\section*{Response of an above-barrier minigap to changes of a graded superlattice}

\subsection*{Question}

The aluminium content of an AlGaAs superlattice is graded sinusoidally along the growth axis $x$. One conduction band with a position-independent effective mass $m$ is considered, at zero in-plane wave vector. The band edge is
\begin{equation}
V(x)=V_0\cos\frac{2\pi x}{d},
\end{equation}
so that energies count from the mean band edge and the peak-to-valley height is $2V_0$. The period is $d=20$ nm. The model parameters are an assumed amplitude $V_0=100$ meV and an assumed mass $m=0.07\,m_e$, where $m_e$ is the free-electron mass. Gaps are numbered $n=1,2,\dots$ from the bottom of the spectrum, and the fourth gap is studied.

Predict the sign and then the size of the change in gap width when one condition is altered and the others are kept:
\begin{enumerate}
\item[(a)] $V_0$ is raised to 105 meV;
\item[(b)] $m$ is raised to $0.0735\,m_e$;
\item[(c)] $d$ is raised to 21 nm, and the fourth gap is followed;
\item[(d)] $d$ is raised to 25 nm, and the gap found at the original energy is examined;
\item[(e)] aluminium-rich and aluminium-poor regions are exchanged, $V_0\to-V_0$.
\end{enumerate}

\subsection*{Solution}

\paragraph{1. The gap formula.}
Let $E>V_0$ and $p(x)=\sqrt{2m[E-V(x)]}$. There is no turning point on the real axis. The condition $\cos(2\pi x/d)=E/V_0$ gives one complex-conjugate pair per cell,
\begin{equation}
x=jd\pm i y_0,\qquad y_0=\frac{d}{2\pi}\,\mathrm{arcosh}\frac{E}{V_0},\qquad j\ \text{integer}.
\end{equation}

Take right- and left-moving WKB waves as the basis at the cell boundaries, with the corrections in powers of $\hbar$ included in their local momentum. One cell then acts as a scatterer with transmission amplitude $t$ and reflection amplitude $r$. Flux conservation and time reversal fix the form of its transfer matrix,
\begin{equation}
M=\begin{pmatrix}\alpha&\beta\\ \beta^*&\alpha^*\end{pmatrix},\qquad
\alpha=\frac{e^{i\varphi}}{|t|},\qquad |\beta|=\frac{|r|}{|t|},\qquad |r|^2+|t|^2=1 .
\end{equation}
Its determinant is 1. A Bloch state of wave number $k$ requires the eigenvalues $e^{\pm ikd}$, so the trace gives
\begin{equation}
\cos kd=\frac{\cos\varphi}{|t|}.
\end{equation}
No real $k$ exists if $|\cos\varphi|>|t|$, which is the same as $|\sin\varphi|<|r|$. For small $|r|$ the forbidden interval is $|\varphi-n\pi|<|r|$.

Two semiclassical inputs complete the argument. To leading order $\varphi$ equals
\begin{equation}
\Phi=\frac1\hbar\int_0^d p\,dx,\qquad
\frac{\partial\Phi}{\partial E}=\frac1\hbar\int_0^d\frac{m}{p}\,dx=\frac{T}{\hbar},
\end{equation}
where $T$ is the classical transit time of a cell. The Pokrovskii--Khalatnikov theorem, for an analytic potential with one dominant pair of simple conjugate turning points and $\sigma\gg1$, gives $|r|=e^{-\sigma}$ to leading order, with
\begin{equation}
\sigma=\frac1\hbar\left|\int_{-iy_0}^{iy_0}p\,dx\right| .
\end{equation}
The gap therefore lies at $\int_0^d p\,dx=n\pi\hbar$. Dividing the phase interval $2|r|$ by $T/\hbar$ gives Dykhne's formula for its width,
\begin{equation}
\boxed{\;\Delta_n=\frac{2\hbar}{T}\,e^{-\sigma}\;}
\end{equation}

\paragraph{2. Closed form for the cosine.}
Define
\begin{equation}
E_1=\frac{\pi^2\hbar^2}{2md^2},\qquad a=\frac{E}{E_1},\qquad w=\frac{V_0}{E_1},\qquad z=\frac{\pi x}{d}.
\end{equation}
The two actions become
\begin{equation}
\Phi=\int_0^\pi\!\sqrt{a-w\cos2z}\,dz,\qquad
\sigma=\int_{-u_0}^{u_0}\!\sqrt{a-w\cosh2u}\,du,\qquad \cosh2u_0=\frac aw .
\end{equation}
Let $K(\mu)$ and $E(\mu)$ be the complete elliptic integrals with parameter $\mu$, whose integrands are $(1-\mu\sin^2\chi)^{\mp1/2}$. Set $\mu=2w/(a+w)$ and $\mu'=1-\mu=(a-w)/(a+w)$. Shifting $z$ by $\pi/2$ gives
\begin{equation}
\Phi=2\sqrt{a+w}\,E(\mu),\qquad \Phi_a=\frac{K(\mu)}{\sqrt{a+w}},
\end{equation}
where a subscript denotes a partial derivative. The substitution $\tanh u=\sqrt{\mu'}\sin\chi$ in $\sigma_a$, followed by integration over $a$ from $\sigma=0$ at $a=w$, gives
\begin{equation}
\sigma_a=\frac{K(\mu')}{\sqrt{a+w}},\qquad
\sigma=2\sqrt{a+w}\,\bigl[K(\mu')-E(\mu')\bigr].
\end{equation}
Since $T=\hbar\Phi_a/E_1$, the width is
\begin{equation}
\Delta_n=\frac{2E_1}{\Phi_a}\,e^{-\sigma}\qquad\text{at}\qquad \Phi(a,w)=n\pi .
\end{equation}

\emph{Weak-modulation check.} For $w\to0$ at fixed $n$, $a\to n^2$, $\Phi_a\to\pi/(2n)$ and $\sigma\to n[\ln(8n^2/w)-2]$. Hence
\begin{equation}
\Delta_n\to\frac{4n}{\pi}E_1\left(\frac{e^2w}{8n^2}\right)^{n}.
\end{equation}
Perturbation theory couples the plane waves $e^{\pm inz}$ through $n$ steps of strength $w/2$. The intermediate denominators have magnitudes $4j(n-j)$, $j=1,\dots,n-1$, so the leading Mathieu gap is
\begin{equation}
\Delta_n^{\rm M}=2E_1\frac{(w/2)^n}{4^{n-1}[(n-1)!]^2}=\frac{8E_1}{[(n-1)!]^2}\left(\frac w8\right)^n .
\end{equation}
Replacing $n!$ by Stirling's form $\sqrt{2\pi n}\,(n/e)^n$ turns this into the preceding expression.

\paragraph{3. The starting point.}
The parameters give $E_1=13.4$ meV and $w=7.45$. Solving $\Phi=4\pi$ gives $a=16.4$, that is, $E=221$ meV, which lies above the barrier top at 100 meV. Further,
\begin{equation}
T=19.8\ \text{fs},\qquad \sigma=3.43,\qquad \Delta_4=2.15\ \text{meV}.
\end{equation}

\paragraph{4. Prediction by reasoning.}

(a) \emph{Wider.} At fixed $n$ the action $\Phi$ is fixed, so
\begin{equation}
dE=C\,dV_0,\qquad C=\frac1T\int_0^d\frac mp\cos\frac{2\pi x}{d}\,dx<1 .
\end{equation}
The gap energy thus rises less than the barrier top. Between the complex turning points,
\begin{equation}
d\sigma=\frac{dV_0}{\hbar}\int_{-y_0}^{y_0}\frac{m}{p(iy)}\left(C-\cosh\frac{2\pi y}{d}\right)dy<0 .
\end{equation}
The exponential grows. The transit time in the prefactor also changes, and its contribution is calculated below.

(b) \emph{Wider.} At fixed energy a larger mass would increase $\sigma$. The fourth gap does not stay at fixed energy, because its action must remain $4\pi\hbar$. The mass lowers the energy unit $E_1$ while $V_0$ stays, so the modulation is stronger in the unit that matters. The weak-modulation form displays the competition:
\begin{equation}
\Delta_n\propto V_0^{\,n}E_1^{\,1-n}\propto V_0^{\,n}(md^2)^{n-1}.
\end{equation}
For $n=4$ the stronger relative modulation outweighs the smaller energy unit.

(c) \emph{Wider, with twice the logarithmic response of (b).} Mass and period enter through the product $md^2$ alone, and $d$ enters squared.

(d) \emph{Narrower.} At fixed $E$ and $V_0$ the turning points move away from the real axis in proportion to $d$, so $\sigma\propto d$. The transit time also grows as $d$. Both factors reduce the width. Since $\Phi\propto d$ as well, a period longer by the factor $5/4$ brings the fifth gap to the energy where the fourth was.

(e) \emph{No change.} The reversal of sign is a translation by $d/2$, which leaves the spectrum unchanged.

\paragraph{5. The response exponent.}
Write $\Delta_n=E_1G_n(w)$ and define $s=d\ln G_n/d\ln w$ at fixed $n$. Both $\Phi$ and $\sigma$ are homogeneous of degree $1/2$ in $(a,w)$:
\begin{equation}
a\Phi_a+w\Phi_w=\tfrac12\Phi,\qquad a\sigma_a+w\sigma_w=\tfrac12\sigma .
\end{equation}
At fixed $\Phi$ this gives $da/d\ln w=a-\Phi/(2\Phi_a)$, and then
\begin{equation}
\frac{d\sigma}{d\ln w}=-\frac{\sigma_a\Phi-\sigma\Phi_a}{2\Phi_a}.
\end{equation}
The numerator follows from the closed forms and Legendre's relation:
\begin{equation}
\sigma_a\Phi-\sigma\Phi_a
=2\left[K(\mu')E(\mu)+E(\mu')K(\mu)-K(\mu)K(\mu')\right]=\pi .
\end{equation}
Thus $d\sigma/d\ln w=-\pi/(2\Phi_a)$.

For the prefactor, let $f=\sqrt{a-w\cos2z}$. Differentiation verifies
\begin{equation}
(a^2-w^2)\frac{\partial^2 f}{\partial a^2}+\frac f4=-\frac14\frac{\partial}{\partial z}\left(\frac{w\sin2z}{f}\right).
\end{equation}
Integration over $0<z<\pi$ removes the right-hand side, so $\Phi_{aa}=-\Phi/[4(a^2-w^2)]$. The function $\Phi_a$ is homogeneous of degree $-1/2$, hence at fixed $\Phi$
\begin{equation}
\frac{d\ln\Phi_a}{d\ln w}=-\frac12-\frac{\Phi\Phi_{aa}}{2\Phi_a^2}
=-\frac12+\frac{\Phi^2}{8(a^2-w^2)\Phi_a^2}.
\end{equation}
Since $\ln G_n=\ln2-\sigma-\ln\Phi_a$ and $\Phi=n\pi$,
\begin{equation}
\boxed{\;s=\frac{\pi}{2\Phi_a}+\frac12-\frac{n^2\pi^2}{8(a^2-w^2)\Phi_a^2}\;}
\end{equation}
At the starting point the exponential contributes 3.89 and the prefactor −0.0622, so that $s=3.82$. For $w\to0$ the expression tends to $s=n$, as the weak-modulation form requires.

With $E_1\propto1/(md^2)$ the three responses at fixed $n$ are
\begin{equation}
\frac{\partial\ln\Delta_n}{\partial\ln V_0}=s,\qquad
\frac{\partial\ln\Delta_n}{\partial\ln m}=s-1,\qquad
\frac{\partial\ln\Delta_n}{\partial\ln d}=2(s-1).
\end{equation}
Because $s>1$, all three are positive, which confirms the signs in (a) to (c).

\paragraph{6. Sizes.}
Each change in (a) to (c) is a rise by the factor $\lambda=1.05$. Holding $s$ at its starting value over this small interval gives the factors
\begin{equation}
\lambda^{s}=1.21,\qquad \lambda^{s-1}=1.15,\qquad \lambda^{2(s-1)}=1.32.
\end{equation}
For (d), $E$ and $V_0$ are fixed while $\sigma$ and $T$ grow by the factor $5/4$, so
\begin{equation}
\frac{\Delta_5(5d/4)}{\Delta_4(d)}=\frac45\,e^{-\sigma/4}=0.339.
\end{equation}

An independent calculation expands the Bloch function in plane waves $e^{i\ell z}$. The matrix of $H/E_1$ has diagonal elements $\ell^2$ and elements $w/2$ between $\ell$ and $\ell\pm2$. Even $\ell$ belong to $kd=0$ and contain the fourth gap; odd $\ell$ belong to $kd=\pi$ and contain the fifth. The basis has 21 even or 22 odd waves. In both cases the required gap separates the fifth eigenvalue from its neighbour: the fourth for even $\ell$, the sixth for odd $\ell$.

The table lists the new width divided by the original one. The third column solves $\Phi=n\pi$ anew for the changed parameters and inserts the result in Dykhne's formula.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Predicted & Dykhne, solved anew & Diagonalisation\\
\hline
(a) amplitude, $n=4$ & 1.21 & 1.20 & 1.20\\
(b) mass, $n=4$ & 1.15 & 1.15 & 1.14\\
(c) period, $n=4$ & 1.32 & 1.31 & 1.31\\
(d) period, same energy & 0.339 & 0.339 & 0.343\\
(e) sign of $V_0$ & 1 & 1 & 1.00\\
\hline
\end{tabular}
\end{center}

The predicted factors for (a) to (c) agree with diagonalisation within 2 per cent, and that for (d) within 5 per cent. The original width from diagonalisation is 2.03 meV, within 10 per cent of the value from Dykhne's formula.

The gap width is plotted against the period $d$ for $V_0=100$ meV and $m=0.07\,m_e$, both for the fourth gap and from Dykhne's expression at the fixed energy $E=221$ meV. The fourth gap widens as the period grows, whereas the width at fixed energy falls. A gap lies at that energy only at the two ends of the fixed-energy curve, the fourth at $d=20$ nm and the fifth at $d=25$ nm; between them the curve only interpolates the formula.

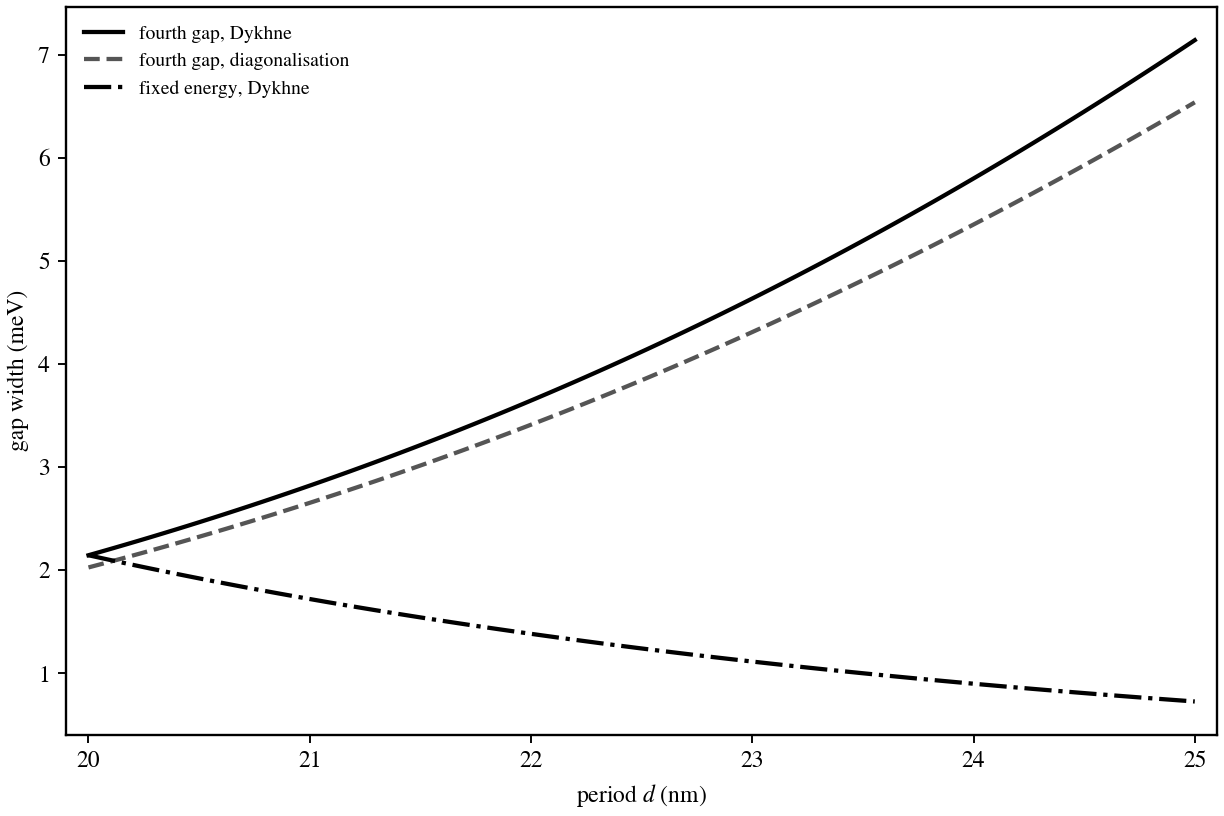

\paragraph{Answer.}
According to Dykhne's formula solved anew, the original width of 2.15 meV becomes 2.58 meV in (a), 2.46 meV in (b), 2.82 meV in (c) and 0.728 meV in (d). It is unchanged in (e). The opposite signs of (c) and (d) come from what is held fixed: the gap number in (c), the energy in (d).